# Stress intensity of a sharpening groove

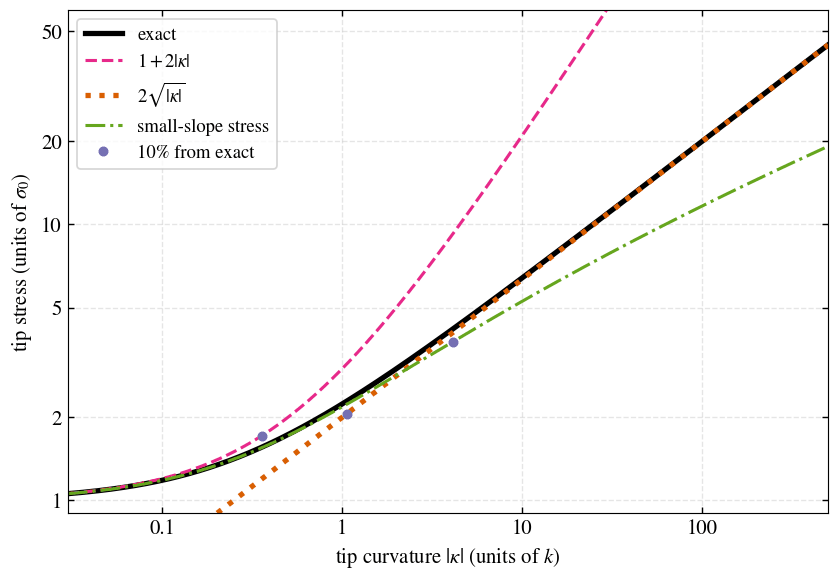

A solid under remote tension $\sigma_0$ has a cycloidal surface of wavenumber $k$. The figure gives the stress at the groove tip, from plane, isotropic, linear elasticity, as the tip curvature $|\kappa|=1/\rho$ grows. The green curve uses the stress to first order in slope for the same shapes.

Near a slender notch of small root radius $\rho$, the tip stress is

$$\sigma_{\rm tip}=\frac{2K}{\sqrt{\pi\rho}},$$

where $K$ is the stress intensity factor of the corresponding sharp crack.

**Exercise**

1. Find the apparent $K$, in units of $\sigma_0/\sqrt{k}$, from the black and green curves at $|\kappa|=10k$ and $100k$. Which curve approaches crack-like behaviour?
2. A surface of this family has wavelength 4.0 µm, and its material has toughness $K_c=0.50$ MPa√m. Estimate the remote stress at which a groove sharpened to a cusp would start a crack. What would the green curve at $100k$ predict?

**Solution**

1. Inverting the notch formula gives

$$\frac{K\sqrt{k}}{\sigma_0}=\frac{\sigma_{\rm tip}}{2\sigma_0}\sqrt{\frac{\pi k}{|\kappa|}}.$$

| Curve | $10k$ | $100k$ |
|---|---:|---:|
| black | 1.8 | 1.8 |
| green | 1.5 | 1.0 |

Black is crack-like: its tip stress rises as $\rho^{-1/2}$, leaving $K$ fixed. It merges with the dotted line $2\sqrt{|\kappa|}$, which gives the limit exactly:

$$K=\sigma_0\sqrt{\frac{\pi}{k}}=\sigma_0\sqrt{\frac{\lambda}{2}},\qquad \lambda=\frac{2\pi}{k}.$$

Sharpening still raises the tip stress, but the wavelength alone sets $K/\sigma_0$. Green climbs too slowly, so its apparent $K$ falls as the groove sharpens.

2. Setting $K=K_c$,

$$\sigma_0=\frac{0.50\ \text{MPa}\sqrt{\text m}}{\sqrt{2.0\times10^{-6}\ \text m}}\approx 0.35\ \text{GPa}.$$

At $100k$, green lies below black by a factor of about 1.7. It would therefore allow about 0.6 GPa, an error on the unsafe side.